**Barrier and series resistance from one forward sweep**

Dear colleague,

A single minimum in a transformed current–voltage curve fixes both the barrier height and the series resistance of your nickel diode on its thick 4H-SiC drift layer. Below are a set of readings, the derivation, the inversion and the error budget. The readings are made up for this exercise and rounded as a voltmeter would round them.

## The readings

The drift layer is n-type, and $V$ is the voltage of the nickel relative to the back contact, so forward current $I$ and forward voltage are both positive. Current is forced and voltage is read, at a temperature $T$ = 300 K and a contact area $A$ = 1 mm². The last digit of each voltage is 0.1 mV, so a rounding error is at most $\delta$ = 0.05 mV in magnitude. The currents and the area are taken as error-free.

| $I$ (mA) | $V$ (V) |
|---:|---:|
| 0.5 | 1.0780 |
| 1.0 | 1.1028 |
| 2.0 | 1.1344 |
| 4.0 | 1.1797 |
| 8.0 | 1.2524 |
| 16.0 | 1.3799 |

The unknowns are the barrier height $\phi$, quoted in volts so that the barrier energy is $q\phi$ with $q>0$ the elementary charge, and the series resistance $R$.

## The model

Write $v=kT/q$ for the thermal voltage and $K=A\,A_r T^2$ for the prefactor current. The Richardson constant is an assumed parameter, $A_r$ = 150 A cm⁻² K⁻². The premises are thermionic emission with an ideality factor of one, a barrier independent of bias, and a constant resistance in series with the junction:

$$I=K\,e^{-\phi/v}\,e^{(V-IR)/v}.$$

The reverse-flow term, a $-1$ beside the last exponential, has been dropped. Solving for the voltage gives

$$V=\phi+IR+v\ln\frac{I}{K}. \qquad (1)$$

The right-hand side rises steadily with $I$, so each voltage belongs to one current.

## Why there is a minimum

For a chosen number $g>1$, define

$$F(V)=\frac{V}{g}-v\ln\frac{I}{K}.$$

Equation (1) replaces the logarithm by $(V-\phi-IR)/v$, hence

$$F=\phi-\left(1-\frac1g\right)V+IR. \qquad (2)$$

The second term falls with voltage and the third rises. To find where they balance, differentiate (1) with respect to $\ln I$. This gives $dV/d\ln I=v+IR$, and therefore

$$\frac{dF}{dV}=\frac1g-\frac{v}{v+IR},\qquad
\frac{d^2F}{dV^2}=\frac{v\,IR}{(v+IR)^3}>0.$$

The slope increases with voltage throughout, so it has one zero and that zero is a minimum. There $v+I_0R=gv$, which means

$$I_0=\frac{(g-1)\,v}{R},\qquad\text{or}\qquad R=\frac{(g-1)\,kT}{q\,I_0}. \qquad (3)$$

Putting $I_0R=(g-1)v$ into (2) at the minimum voltage $V_0$ gives the barrier:

$$\phi=F(V_0)+\left(1-\frac1g\right)V_0-(g-1)\frac{kT}{q}. \qquad (4)$$

The current at the minimum thus gives $R$, and the voltage and height of the minimum give $\phi$.

## Locating the minimum between readings

I choose $g$ = 3. The readings then transform as follows.

| $I$ (mA) | $F$ (V) |
|---:|---:|
| 0.5 | 0.8612 |
| 1.0 | 0.8516 |
| 2.0 | 0.8442 |
| 4.0 | 0.8414 |
| 8.0 | 0.8477 |
| 16.0 | 0.8723 |

The smallest entry is at $I_m$ = 4.0 mA. Call its voltage $V_m$, and call the neighbouring readings $(I_-,V_-)$ and $(I_+,V_+)$. The currents double from row to row, so $I_\pm=I_m e^{\pm h}$ with $h=\ln 2$.

The minimum need not sit on a reading. Let $I_0=I_m e^{s}$. Subtracting (1) at the two neighbours removes $\phi$ and $K$:

$$V_+-V_-=2I_mR\sinh h+2hv.$$

Since $I_mR=(g-1)v\,e^{-s}$ by (3), this becomes an equation for the offset $s$:

$$e^{s}=\frac{(g-1)\sinh h}{(V_+-V_-)/(2v)-h}. \qquad (5)$$

The voltage at the minimum follows from (1), taken once at $I_0$ and once at $I_m$:

$$V_0=V_m+v\left[(g-1)(1-e^{-s})+s\right]. \qquad (6)$$

## The inversion

The thermal voltage is $v$ = 25.85 mV, and the voltage difference is $V_+-V_-$ = 118.0 mV. In sequence:

- Equation (5) gives $e^s$ = 0.9439, so $I_0$ = 3.776 mA.
- Equation (6) gives $V_0$ = 1.1751 V.
- The definition of $F$ gives $F(V_0)$ = 0.84134 V.
- Equation (3) gives **$R$ = 13.69 Ω**.
- Equation (4) gives **$\phi$ = 1.5731 V**.

These are parameters of the model, and $\phi$ rests on the assumed $A_r$.

Where does the minimum lie relative to the readings? The plot shows $F$ against current, from the readings and from (1) with the inferred $\phi$ and $R$, at $g$ = 3, $T$ = 300 K, $A$ = 1 mm² and $A_r$ = 150 A cm⁻² K⁻². The curve follows the transformed readings, and its minimum at $I_0$ falls just below the reading at 4.0 mA.

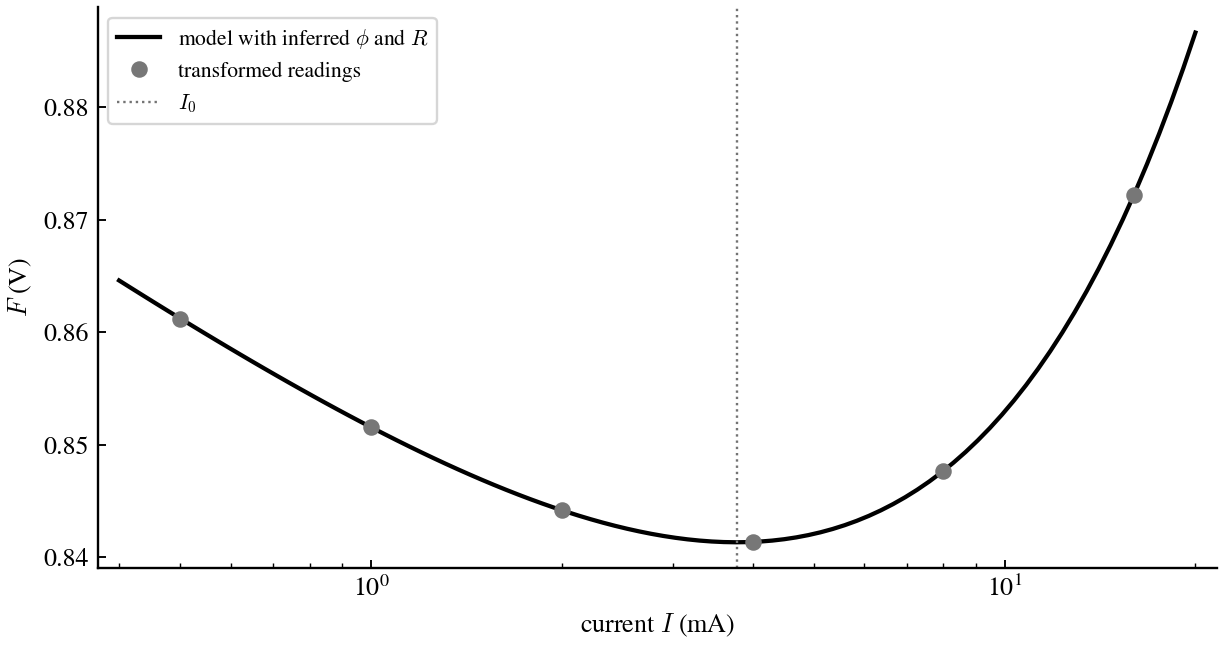

The dropped reverse-flow term can now be sized. Relative to the forward term it is $e^{-(V-IR)/v}$, which is largest at the lowest current because $V-IR$ rises with $\ln I$. At 0.5 mA it is 1.0 × 10⁻¹⁸.

It matters that the minimum was interpolated. Had you taken the reading at $I_m$ itself as the minimum, (3) would have returned $Re^{s}$, which is 12.93 Ω. Equation (4) would have returned a barrier too high by

$$I_mR-(g-1)v=(g-1)v\,(e^{-s}-1),$$

which is 3.07 mV.

## How voltage errors carry through

Insert (5) into (3), and (5) and (6) into (4). The number $g$ cancels, leaving

$$R=\frac{V_+-V_--2hv}{2I_m\sinh h},\qquad
\phi=V_m-I_mR-v\ln\frac{I_m}{K}. \qquad (7)$$

Both are linear in the voltages. If the three readings carry errors $e_-,e_m,e_+$, then

$$\Delta R=\frac{e_+-e_-}{2I_m\sinh h},\qquad
\Delta\phi=e_m-\frac{e_+-e_-}{2\sinh h}.$$

A common offset $e$ in the voltmeter leaves $R$ unchanged and moves $\phi$ by $e$. For independent rounding errors of magnitude at most $\delta$, the worst combinations give

$$|\Delta R|\le\frac{\delta}{I_m\sinh h},\qquad
|\Delta\phi|\le\delta\left(1+\frac1{\sinh h}\right).$$

Here the bounds are 0.0167 Ω and 0.117 mV.

These bounds tell you how to choose $g$. If the central reading lies at the minimum, $I_mR=(g-1)v$, and the relative bound on the resistance is $\delta/[(g-1)v\sinh h]$. Doubling $g-1$ halves it, as long as the premises of (1) hold at the higher current. The bound on $\phi$ contains neither $g$ nor $I_m$, so at fixed current ratio it stays the same.

## How temperature and prefactor errors carry through

The temperature enters (7) through $v$ and through $K\propto T^2$. With the readings held fixed,

$$\frac{\partial R}{\partial T}=-\frac{k}{q}\,\frac{h}{I_m\sinh h},\qquad
\frac{\partial\phi}{\partial T}=\frac{k}{q}\left[2+\frac{h}{\sinh h}-\ln\frac{I_m}{K}\right].$$

The 2 comes from the $T^2$ in $K$, and the term $h/\sinh h$ from the change in $R$. The logarithm is negative because $I_m<K$, so its contribution adds to the others. A thermometer reading too high therefore makes the barrier come out too high and the resistance too low. The barrier shifts by 1.75 mV per kelvin.

An error in $A_r$ cancels from $R$. If the true constant is $f$ times the assumed one, the true barrier exceeds the inferred one by $v\ln f$. I take an assumed uncertainty of a factor 1.2 either way, and a thermometer uncertainty of 1 K, also set for the exercise. To first order in the temperature error, the budget is:

| Source | Bound on $\phi$ (mV) | Bound on $R$ (Ω) |
|---|---:|---:|
| Voltage rounding | 0.117 | 0.0167 |
| Temperature | 1.75 | 0.0199 |
| Richardson constant | 4.71 | 0 |
| Sum | 6.58 | 0.0366 |

The Richardson constant contributes most to the barrier error, and the thermometer contributes most to the resistance error. With these inputs, a finer voltmeter would reduce the smallest entry in each column that is not zero.

## Testing the answer on the unused readings

Three readings played no part in (7), and they can test it. For a current $I_j$, the inferred parameters predict

$$V_j=V_m+(I_j-I_m)R+v\ln\frac{I_j}{I_m}.$$

Rounding of the reading itself, of $V_m$ and of $V_\pm$ permits a difference between reading and prediction of at most

$$2\delta\left(1+\frac{|I_j-I_m|}{I_+-I_-}\right).$$

| $I_j$ (mA) | Reading minus prediction (mV) | Permitted magnitude (mV) |
|---:|---:|---:|
| 0.5 | -0.015 | 0.158 |
| 1.0 | 0.019 | 0.150 |
| 16.0 | 0.038 | 0.300 |

All three differences lie within their limits, so the whole table is consistent with an ideality factor of one and a constant resistance, at the stated rounding.

The resistance also bounds a property of the drift layer. For uniform vertical flow through the area $A$, $R$ is the sum of non-negative contributions from the drift layer, the substrate, the back contact and the leads. The drift layer's resistance–area product is therefore at most $RA$, which for the inferred $R$ is 0.137 Ω cm².

The result to enter in your notebook is $\phi$ = 1.573 V with a bound of 6.6 mV, and $R$ = 13.69 Ω with a bound of 0.037 Ω.

Yours,
Henrik